# How far an adatom steps aside at its saddle

An adatom hops between neighbouring sites of a square lattice with spacing $a = 3.2$ Å. The surface is a model potential. A nudged elastic band with a climbing image located the saddle, and the path follows steepest descent from there to both sites. The adatom does not keep to the straight line $y = 0$. The figure shows what its detour costs and gains in energy, but not how wide the detour is. Two heights on the dotted line are enough to find out.

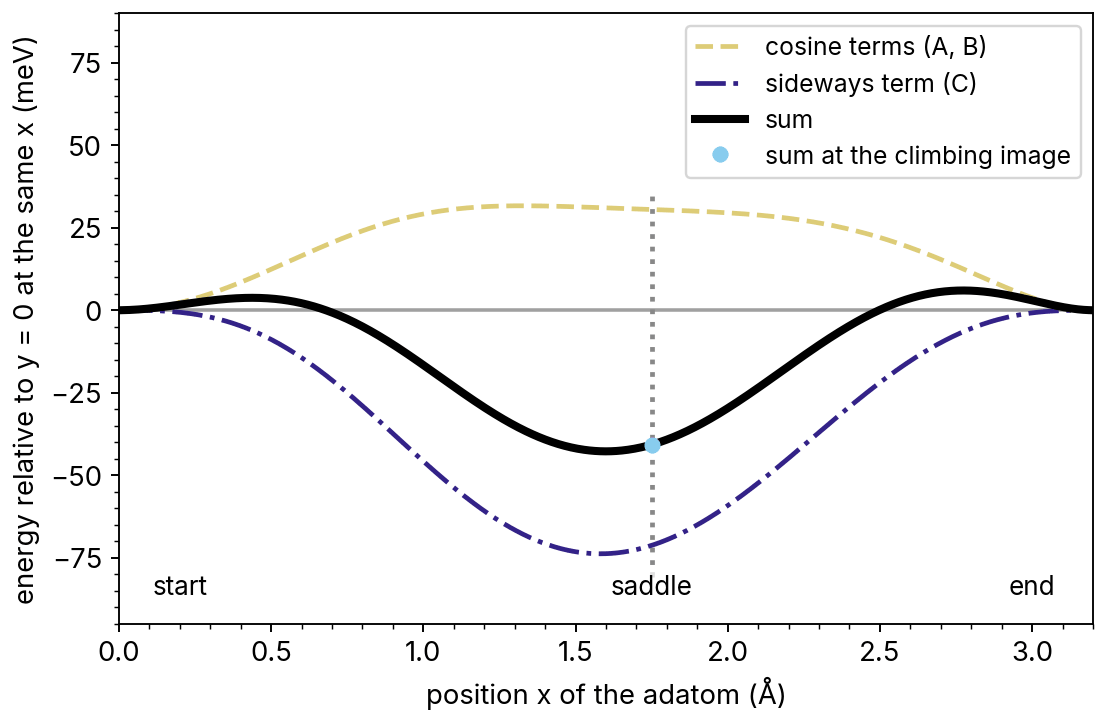

**Up to the saddle.** Follow the adatom from the left. The dashed yellow curve is the price of moving sideways, and the dash-dotted curve is the return. Just after the start the black sum is slightly positive: at the same $x$, the adatom would have lower energy on the straight line. This is allowed, because a steepest-descent path has no force *across* it, but where it runs obliquely the force along it still has a $y$ component. The adatom need not sit at the best $y$ for its current $x$.

At the saddle every force component vanishes, including the one along $y$. That condition turns energies into a distance.

**The relation.** Let $\theta = 2\pi|y|/a$. At fixed $x$, the energy relative to $y = 0$ on the side the adatom chooses is

$$W = P(1-\cos\theta) - Q\sin\theta,$$

where $P$ and $Q$ are the positive strengths of the cosine and sideways terms at that $x$. Zero force along $y$ means $P\sin\theta = Q\cos\theta$. Eliminating $Q$ gives

$$W = P(1-\cos\theta) - \frac{P\sin^2\theta}{\cos\theta} = -\frac{P(1-\cos\theta)}{\cos\theta}.$$

The numerator is the height $h$ of the yellow curve. With $d = -W$, the depth of the light-blue point below zero,

$$\cos\theta = \frac{h}{d}.$$

Neither strength is needed. For a very small sidestep the two lengths would be equal, as for a spring pulled by a constant force: half of what the force gains is stored in the spring. The amount by which $h$ falls short of $d$ therefore measures how far the adatom has moved into the curved part of the cosine.

**The reading.** On the dotted line I read $h = 30.5 \pm 1$ meV and $d = 41 \pm 1$ meV. Then

$$\cos\theta = \frac{30.5}{41} = 0.744, \qquad \theta = 0.73,$$

$$|y| = \frac{a\,\theta}{2\pi} \approx 0.37\ \text{Å}.$$

Treating the two reading errors as independent,

$$\delta(\cos\theta) = \frac{\sqrt{1 + 0.744^2}}{41} = 0.030.$$

Dividing by $\sin\theta = 0.67$ gives $\delta\theta = 0.045$, and hence

$$|y| = 0.37 \pm 0.02\ \text{Å}.$$

The adatom crosses the saddle more than a tenth of a lattice spacing off the straight line.

**A check with the third curve.** The dash-dotted curve gives the same distance by another route, if its strength is known. In this model $Q = C(1-\cos(2\pi x/a))$ with $C = 55$ meV, which is 108 meV at the saddle. Read the depth of that curve on the dotted line and divide by 108 meV: the result is $\sin\theta$. The distance it yields should fall inside the interval above. An error of 1 meV now shifts $|y|$ by only about 0.006 Å, so knowing one strength of the potential sharpens the estimate more than threefold.

**Down the other side.** As the adatom descends, the ratio $h/d$ loses its meaning as a cosine. Follow the black curve to its zero crossing on the right: $d$ vanishes there while the yellow curve is still well above zero, so the ratio diverges. The sidestep has not become strange; the force along $y$ is simply no longer zero. The sideways strength still works at that point, provided $Q$ is recalculated for the new $x$.

The calculation behind this took 0.11 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
